\section*{SNAP bispectrum: invariance, exchange symmetry and component count}

\textbf{Problem.} The spectral neighbour analysis potential (SNAP) describes the surroundings of an atom by bispectrum components, which are cubic in the expansion coefficients of its neighbour density. Take one density, or channel, for each chemical element. Show that the components are real and invariant under translations, rotations, inversion and permutations of like atoms. Derive their exchange symmetry, count the distinct components up to a given order, and evaluate one set of them for an indium site in zinc-blende InP.

\subsection*{1. Premises and conventions}

\textbf{P1 (mapping).} The neighbours $k$ of a central atom lie at relative positions $\mathbf r_k=r_k\mathbf n_k$, with unit vectors $\mathbf n_k$ and $0<r_k<R_c$, where $R_c$ is the cutoff radius. Each atom belongs to one of $N$ elements, labelled by $\kappa,\lambda,\mu$. A position is mapped to the matrix
\begin{equation}\label{map}
g(\mathbf r)=\cos\theta\,\mathbf 1-i\sin\theta\;\mathbf n\cdot\boldsymbol\sigma,\qquad \theta=\theta_{\max}\frac{r}{R_c},
\end{equation}
where $\boldsymbol\sigma$ are the Pauli matrices and $0<\theta_{\max}\le\pi$. The four numbers $(\cos\theta,\mathbf n\sin\theta)$ form a point of the unit three-sphere, so $g$ belongs to SU(2). The central atom is mapped to the unit element.

\textbf{P2 (harmonics).} For $j=0,\frac12,1,\dots$ let $\mathbf S$ be the spin-$j$ matrices with $\hbar=1$ in the Condon--Shortley convention, in which $S_x$ and $S_z$ are real and $S_y$ is imaginary. The harmonics on the three-sphere are the entries of the Wigner matrices
\begin{equation}\label{wig}
U^j(g)=\exp(-2i\theta\,\mathbf n\cdot\mathbf S),
\end{equation}
with indices $m,m'=-j,\dots,j$. These matrices are unitary and obey $U^j(gh)=U^j(g)U^j(h)$.

\textbf{P3 (densities).} The density of channel $\mu$ consists of point masses on SU(2). A self weight $s^\mu$ sits at the unit element, and a weight $c_k=w_\mu f_c(r_k)$ sits at $g_k=g(\mathbf r_k)$ for each neighbour of element $\mu$. The constants $s^\mu$, $w_\mu$ and the cutoff function $f_c$ are real. The expansion coefficients are the integrals of $U^j$ against this density:
\begin{equation}\label{u}
u^\mu_j=s^\mu\mathbf 1+\sum_{k\in\mu}c_k\,U^j(g_k).
\end{equation}

\textbf{P4 (coupling).} A triple $(j_1,j_2,j)$ is admissible if $|j_1-j_2|\le j\le j_1+j_2$ and $j_1+j_2+j$ is an integer. For such a triple, arrange the real Clebsch--Gordan coefficients $C^{jm}_{j_1m_1j_2m_2}$ as a matrix $C$ with row index $(m_1,m_2)$ and column index $m$. The Clebsch--Gordan theorem states that, for every $h$ in SU(2),
\begin{equation}\label{cg}
C^{\mathsf T}C=\mathbf 1,\qquad \bigl[U^{j_1}(h)\otimes U^{j_2}(h)\bigr]C=C\,U^j(h).
\end{equation}
The coefficients are related to the Wigner $3j$ symbols $W$ by
\begin{equation}\label{tj}
C^{jm}_{j_1m_1j_2m_2}=(-1)^{j_1-j_2+m}\sqrt{2j+1}\;W_{m_1,m_2,-m},\qquad
W_{m_1m_2m_3}=\begin{pmatrix}j_1&j_2&j\\ m_1&m_2&m_3\end{pmatrix}.
\end{equation}
A $3j$ symbol vanishes unless $m_1+m_2+m_3=0$. It is multiplied by $(-1)^{j_1+j_2+j}$ when two columns are interchanged, and by the same factor when all three lower entries change sign.

\textbf{Definition.} For an admissible triple the bispectrum component is
\begin{equation}\label{def}
B^{\kappa\lambda\mu}_{j_1j_2j}=\sum\bigl(u^\mu_{j,mm'}\bigr)^*\,C^{jm}_{j_1m_1j_2m_2}\,C^{jm'}_{j_1m_1'j_2m_2'}\;u^\kappa_{j_1,m_1m_1'}\,u^\lambda_{j_2,m_2m_2'},
\end{equation}
summed over all six magnetic indices. The first coefficient couples the row indices and the second couples the column indices. In matrix form,
\begin{equation}\label{tr}
B^{\kappa\lambda\mu}_{j_1j_2j}=\operatorname{Tr}\bigl[(u^\mu_j)^\dagger Z\bigr],\qquad Z=C^{\mathsf T}\bigl(u^\kappa_{j_1}\otimes u^\lambda_{j_2}\bigr)C .
\end{equation}
For a single channel the element labels are dropped.

\subsection*{2. Translations, permutations and rotations}

A translation of all atoms leaves the relative positions unchanged. A permutation of neighbours of the same element reorders the terms of \eqref{u}. Neither changes any $u^\mu_j$, so neither changes $B$.

Now rotate all neighbours about the central atom by a proper rotation $Q$. Since SU(2) covers the rotation group, there is an $h$ in SU(2) with $h(\mathbf n\cdot\boldsymbol\sigma)h^{-1}=(Q\mathbf n)\cdot\boldsymbol\sigma$ for every $\mathbf n$. Distances are unchanged, and with them $\theta$ and $c_k$. Equation \eqref{map} therefore gives $g(Q\mathbf r)=h\,g(\mathbf r)\,h^{-1}$. Write $D_j=U^j(h)$. By P2 each neighbour term of \eqref{u} is conjugated by $D_j$, and the self term obeys the same rule because $D_j\mathbf 1D_j^\dagger=\mathbf 1$. Hence
\begin{equation}\label{rot}
u^\mu_j\;\to\;D_j\,u^\mu_j\,D_j^\dagger ,
\end{equation}
with the same $D_j$ in every channel.

To transform $Z$, apply \eqref{cg} to $h^{-1}$ and then take the adjoint, using that $C$ is real:
\begin{equation}
(D_{j_1}\otimes D_{j_2})^\dagger C=C\,D_j^\dagger,\qquad C^{\mathsf T}(D_{j_1}\otimes D_{j_2})=D_j\,C^{\mathsf T}.
\end{equation}
The product rule for Kronecker products then gives
\begin{equation}
Z\;\to\;C^{\mathsf T}(D_{j_1}\otimes D_{j_2})\bigl(u^\kappa_{j_1}\otimes u^\lambda_{j_2}\bigr)(D_{j_1}\otimes D_{j_2})^\dagger C=D_jZD_j^\dagger .
\end{equation}
Thus $Z$ transforms like $u^\mu_j$ in \eqref{rot}. Unitarity and the cyclic property of the trace complete the proof:
\begin{equation}\label{inv}
B^{\kappa\lambda\mu}_{j_1j_2j}\;\to\;\operatorname{Tr}\bigl[D_j(u^\mu_j)^\dagger D_j^\dagger D_jZD_j^\dagger\bigr]=\operatorname{Tr}\bigl[(u^\mu_j)^\dagger Z\bigr]=B^{\kappa\lambda\mu}_{j_1j_2j}.
\end{equation}

\subsection*{3. A symmetric form of the bispectrum}

In \eqref{def} the third matrix differs from the other two by its complex conjugation, which we now remove. The matrix $Y=\exp(-i\pi S_y)$ is real and orthogonal, with entries $Y_{mm'}=(-1)^{j+m}\delta_{m,-m'}$. It represents a half turn about the $y$ axis, so it reverses $S_x$ and $S_z$ and preserves $S_y$. With the reality properties in P2 this reads $Y\mathbf SY^{\mathsf T}=-\mathbf S^*$. Conjugating \eqref{wig} gives
\begin{equation}
U^j(g)^*=\exp(2i\theta\,\mathbf n\cdot\mathbf S^*)=Y\,U^j(g)\,Y^{\mathsf T}.
\end{equation}
The $(m,m')$ entry on the right is $(-1)^{2j+m+m'}U^j_{-m,-m'}$. Since $j+m'$ is an integer, the sign equals $(-1)^{m-m'}$. By P3, $u^\mu_j$ is a real linear combination of Wigner matrices, the unit matrix included, and so it inherits the relation:
\begin{equation}\label{conj}
\bigl(u^\mu_{j,mm'}\bigr)^*=(-1)^{m-m'}\,u^\mu_{j,-m,-m'} .
\end{equation}

Insert \eqref{tj} twice and \eqref{conj} once into \eqref{def}. The two square roots give $2j+1$. The three signs combine to
\begin{equation}
(-1)^{j_1-j_2+m}\,(-1)^{j_1-j_2+m'}\,(-1)^{m-m'}=(-1)^{2(j_1-j_2+m)}=1,
\end{equation}
because $j_1-j_2+m$ is an integer for an admissible triple. Renaming $m_3=-m$ and $m_3'=-m'$, we obtain
\begin{equation}\label{T}
\frac{B^{\kappa\lambda\mu}_{j_1j_2j}}{2j+1}=T\equiv\sum W_{m_1m_2m_3}W_{m_1'm_2'm_3'}\;u^\kappa_{j_1,m_1m_1'}\,u^\lambda_{j_2,m_2m_2'}\,u^\mu_{j,m_3m_3'} .
\end{equation}

\subsection*{4. Exchange symmetry, reality and inversion}

\textbf{Exchange.} Regard $T$ as a function of the three pairs $(j_1,\kappa)$, $(j_2,\lambda)$ and $(j,\mu)$. Interchange two pairs and rename their summation indices accordingly. The product of the three matrix entries is unchanged, while two columns are interchanged in each $3j$ symbol. The sum is multiplied by $(-1)^{2(j_1+j_2+j)}=1$. Interchanges generate all permutations, so $T$ is symmetric in the three pairs. In terms of $B$,
\begin{equation}\label{ex}
\boxed{\;\frac{B^{\kappa\lambda\mu}_{j_1j_2j}}{2j+1}=\frac{B^{\mu\lambda\kappa}_{jj_2j_1}}{2j_1+1}=\frac{B^{\kappa\mu\lambda}_{j_1jj_2}}{2j_2+1}\;}
\end{equation}
and $B^{\kappa\lambda\mu}_{j_1j_2j}=B^{\lambda\kappa\mu}_{j_2j_1j}$. Each element label moves together with its angular index. For a single channel the relation becomes
\begin{equation}
\frac{B_{j_1j_2j}}{2j+1}=\frac{B_{jj_2j_1}}{2j_1+1}=\frac{B_{j_1jj_2}}{2j_2+1}.
\end{equation}

\textbf{Reality.} Take the complex conjugate of \eqref{T} and apply \eqref{conj} to all three matrices. The resulting sign has the exponent $(m_1+m_2+m_3)-(m_1'+m_2'+m_3')$, which is zero in every nonvanishing term. Now reverse the signs of all six summation indices. This restores the original matrix entries and multiplies each $3j$ symbol by $(-1)^{j_1+j_2+j}$. The two factors cancel, so $T^*=T$ and $B$ is real.

\textbf{Inversion.} The map $\mathbf r\to-\mathbf r$ reverses $\mathbf n$ and turns $U^j$ into its adjoint by \eqref{wig}. The weights are real, so $u^\mu_j\to(u^\mu_j)^\dagger$ and $Z\to Z^\dagger$. Then \eqref{tr} gives
\begin{equation}
B\;\to\;\operatorname{Tr}\bigl[u^\mu_jZ^\dagger\bigr]=B^*=B .
\end{equation}
Every improper orthogonal transformation is the inversion followed by a proper rotation. Together with \eqref{inv}, this proves invariance under the whole group O(3).

\subsection*{5. Number of distinct components}

Truncate the expansion at $j_1,j_2,j\le J$, where $2J$ is a non-negative integer. Components related by a permutation of the three pairs are proportional and are counted once. A distinct component is thus an unordered triple of pairs, with repetition allowed, whose angular indices are admissible.

No further linear relation holds among these components as polynomials in the expansion coefficients. To see this, put $u^\mu_j=t^\mu_j\mathbf 1$ with independent real numbers $t^\mu_j$, a choice that satisfies \eqref{conj}. Equations \eqref{cg} and \eqref{tr} give
\begin{equation}
B^{\kappa\lambda\mu}_{j_1j_2j}=(2j+1)\,t^\kappa_{j_1}t^\lambda_{j_2}t^\mu_j .
\end{equation}
Different unordered triples give different monomials, and these are linearly independent.

\textbf{One channel.} Represent each unordered triple by the ordering $j_2\le j_1\le j$, and define
\begin{equation}
x=j_1+j_2-j,\qquad y=j+j_2-j_1,\qquad z=j+j_1-j_2 .
\end{equation}
The inverse relations are $2j_2=x+y$, $2j_1=x+z$ and $2j=y+z$, and $j_1+j_2+j=x+y+z$. A triple is therefore admissible if and only if $x,y,z$ are non-negative integers. The condition $j_1\le j$ becomes $x\le y$, and $j_2\le j_1$ becomes $y\le z$. We have to count the integer solutions of
\begin{equation}
0\le x\le y\le z,\qquad y+z\le 2J .
\end{equation}
At fixed $y$ there are $y+1$ values of $x$. The index $z$ runs from $y$ to $2J-y$ and takes $2J-2y+1$ values, which requires $y\le J$. The count is
\begin{equation}\label{sum}
K=\sum_{y=0}^{\lfloor J\rfloor}(y+1)(2J-2y+1).
\end{equation}
For even $2J$ put $M=J+1$ and $p=y+1$. The sums of the first $M$ integers and of their squares give
\begin{equation}
K=\sum_{p=1}^{M}p\,(2M+1-2p)=(2M+1)\frac{M(M+1)}{2}-\frac{M(M+1)(2M+1)}{3},
\end{equation}
that is,
\begin{equation}\label{K}
\boxed{\;K=\frac{M(M+1)(2M+1)}{6},\qquad M=J+1\;}
\end{equation}
This is $K=30$ for $2J=6$ and $K=55$ for $2J=8$. For odd $2J$ put $M'=J+\frac12$. Then \eqref{sum} becomes
\begin{equation}
K=\sum_{p=1}^{M'}2p\,(M'+1-p)=\frac{M'(M'+1)(M'+2)}{3}.
\end{equation}

\textbf{Several channels.} Attaching three element labels to each ordered representative gives a list of $N^3K$ entries. Where angular indices coincide, \eqref{ex} identifies entries whose labels are permuted among the equal indices. For even $2J$ we therefore sort the triples into three kinds.

All three indices differ when $x<y<z$. At fixed $y$ there are $y$ values of $x$ and $2(J-y)$ values of $z$, so
\begin{equation}
n_1=\sum_{y=0}^{J}2y\,(J-y)=\frac{M(M-1)(M-2)}{3}.
\end{equation}
Two indices are equal and the third differs when $x=y<z$ or $x<y=z$, so
\begin{equation}
n_2=\sum_{y=0}^{J}\bigl[2(J-y)+y\bigr]=\frac{3M(M-1)}{2}.
\end{equation}
All three are equal when $x=y=z$, which gives $n_3=M$ triples.

A triple of the first kind has $N^3$ distinct labellings. One of the second kind has $N(N+1)/2$ unordered pairs of labels for its equal indices and $N$ labels for the remaining index. One of the third kind has $N(N+1)(N+2)/6$ unordered triples of labels. The number of distinct components is
\begin{equation}\label{KN}
K_N=N^3\,n_1+\frac{N^2(N+1)}{2}\,n_2+\frac{N(N+1)(N+2)}{6}\,n_3 .
\end{equation}
For $N=1$ this is $n_1+n_2+n_3$, which equals \eqref{K}.

\textbf{Range of validity.} The results hold for any finite set of neighbours under P1--P4. Rotational invariance used weights that do not depend on direction. Reality, inversion invariance and the exchange symmetry, and hence the counts, used in addition that the weights are real.

\subsection*{6. Illustration: an indium site in zinc-blende InP}

Take a zinc-blende lattice of cubic lattice constant $a$ with an In atom at the origin. The first shell has $\nu_{\rm P}=4$ P atoms at $a/4$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, at the distance $\sqrt3\,a/4$. The second has $\nu_{\rm In}=12$ In atoms at $a/2$ times $(\pm1,\pm1,0)$ and its permutations, at the distance $a/\sqrt2$. The third lies at $\sqrt{11}\,a/4=0.829\,a$.

The assumed parameters of the model are $R_c=0.8\,a$, $\theta_{\max}=0.75\,\pi$, $w_{\rm In}=w_{\rm P}=1$, $s^{\rm In}=1$ and $s^{\rm P}=0$, with the assumed cutoff function $f_c(r)=\frac12[1+\cos(\pi r/R_c)]$. The values below are those of this model, and $a$ cancels from them. The first two shells lie inside the cutoff. Their angles are $\theta_{\rm P}=1.275$ rad and $\theta_{\rm In}=2.083$ rad, and their cutoff factors are $f_{\rm P}=0.4354$ and $f_{\rm In}=0.03290$.

\textbf{Ideal site.} The eigenvalues of \eqref{wig} are $e^{-2im\theta}$. Summing this geometric series in the trace of \eqref{u} gives the real numbers
\begin{equation}
\alpha^\mu_j\equiv\frac{\operatorname{Tr}u^\mu_j}{2j+1}=s^\mu+\nu_\mu f_\mu\,\frac{\sin[(2j+1)\theta_\mu]}{(2j+1)\sin\theta_\mu}.
\end{equation}
For $j=\frac12$ the Wigner matrix is $g$ itself. For $j=1$ the identity $(\mathbf n\cdot\mathbf S)^3=\mathbf n\cdot\mathbf S$ reduces the exponential to
\begin{equation}
U^1=\mathbf 1-i\sin2\theta\;\mathbf n\cdot\mathbf S+(\cos2\theta-1)(\mathbf n\cdot\mathbf S)^2 .
\end{equation}
Each shell obeys $\sum_k\mathbf n_k=0$ and $\sum_k\mathbf n_k\mathbf n_k^{\mathsf T}=(\nu_\mu/3)\mathbf 1$. The linear terms therefore cancel, and $(\mathbf n\cdot\mathbf S)^2$ sums to $(\nu_\mu/3)\mathbf S^2=(2\nu_\mu/3)\mathbf 1$. Thus $u^\mu_j=\alpha^\mu_j\mathbf 1$ for $j=\frac12$ and $j=1$, and \eqref{tr} gives
\begin{equation}\label{ideal}
B^{\kappa\lambda\mu}_{1,1/2,3/2}=4\,\alpha^\kappa_1\,\alpha^\lambda_{1/2}\,\alpha^\mu_{3/2}.
\end{equation}
For the pairs $(1,{\rm P})$, $(\frac12,{\rm In})$ and $(\frac32,{\rm P})$ the factors are $\alpha^{\rm P}_1=-0.3836$, $\alpha^{\rm In}_{1/2}=0.8066$ and $\alpha^{\rm P}_{3/2}=-0.4211$. Their product is $T=0.13030$.

\textbf{Distorted site.} Move the P atom at $(a/4)(1,1,1)$ by the assumed displacement $(0.06,\,0.02,\,-0.03)\,a$, so that $u^{\rm P}_1$ is no longer a multiple of the unit matrix. As a third configuration, rotate the whole distorted neighbourhood by $\pi/3$ about $[111]$. Evaluating \eqref{u} and \eqref{tr} for three orderings of the pairs, each with its own matrix $C$, gives the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
Component & Divisor & Ideal & Distorted & Rotated & Distorted/divisor\\
\hline
$B^{\rm P,In,P}_{1,1/2,3/2}$ & 4 & 0.52120 & 0.50870 & 0.50870 & 0.12718\\
$B^{\rm P,In,P}_{3/2,1/2,1}$ & 3 & 0.39090 & 0.38153 & 0.38153 & 0.12718\\
$B^{\rm P,P,In}_{1,3/2,1/2}$ & 2 & 0.26060 & 0.25435 & 0.25435 & 0.12718\\
\hline
\end{tabular}
\end{center}

The distortion changes the components, and the rotation leaves them unchanged, as \eqref{inv} requires. In each configuration they stand in the ratio $4:3:2$, as \eqref{ex} requires.

Exchanging the last two angular indices of the first row without their element labels gives a different component. At the ideal site, \eqref{ex} and \eqref{ideal} yield
\begin{equation}
\tfrac12B^{\rm P,In,P}_{1,3/2,1/2}=\alpha^{\rm P}_1\,\alpha^{\rm P}_{1/2}\,\alpha^{\rm In}_{3/2}=-0.2141,
\end{equation}
which differs from $T=0.1303$ even in sign.

Exchanging the angular indices without their element labels also changes the component at other values of $\theta_{\max}$, as the plot of $T$ and $\frac12B^{\rm P,In,P}_{1,3/2,1/2}$ for the ideal site shows, with $R_c=0.8\,a$ and the weights held fixed. All three orderings in the table, each divided by its divisor, fall on the single curve $T$, whereas the component with unmoved labels has the opposite sign over the range shown. The curves meet only at their common zeros, $\theta_{\max}=0.616\,\pi$ and $0.924\,\pi$, where $\theta_{\rm P}$ equals $\pi/3$ and $\pi/2$ and a phosphorus factor vanishes in each product.

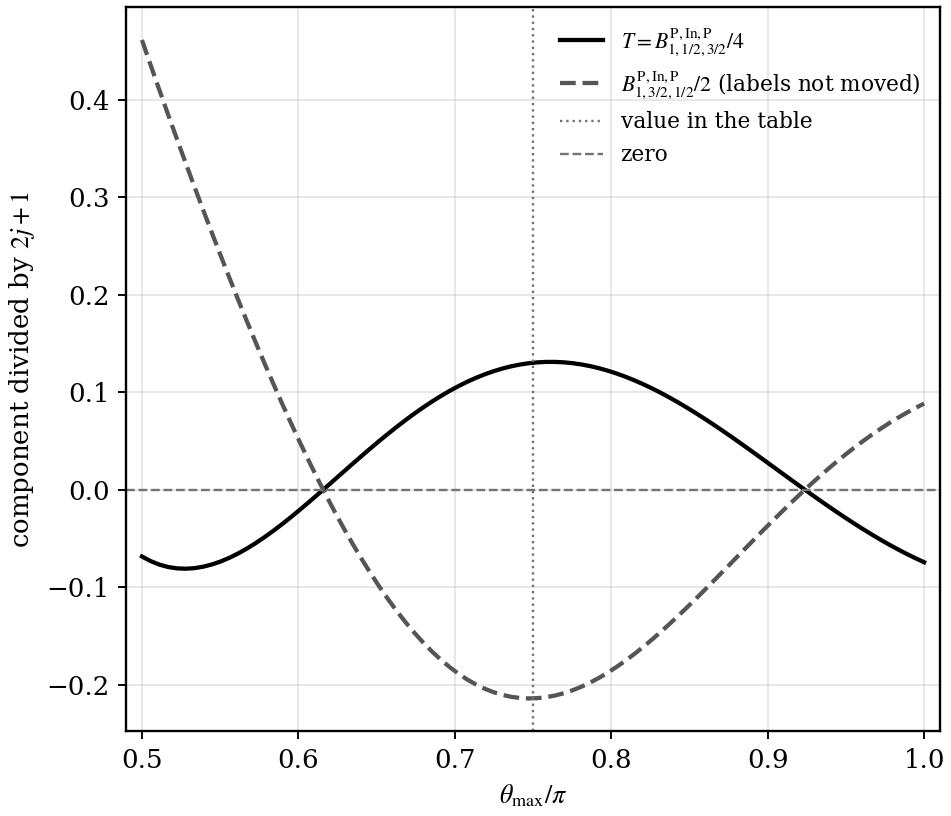

\textbf{Count for InP.} With $N=2$, equation \eqref{KN} reads $K_2=8n_1+6n_2+4n_3$. For $2J=6$ the 30 angular triples divide into $n_1=8$, $n_2=18$ and $n_3=4$, so 188 of the 240 labelled entries are distinct. For $2J=8$ the 55 angular triples give 440 labelled entries, of which 360 are distinct.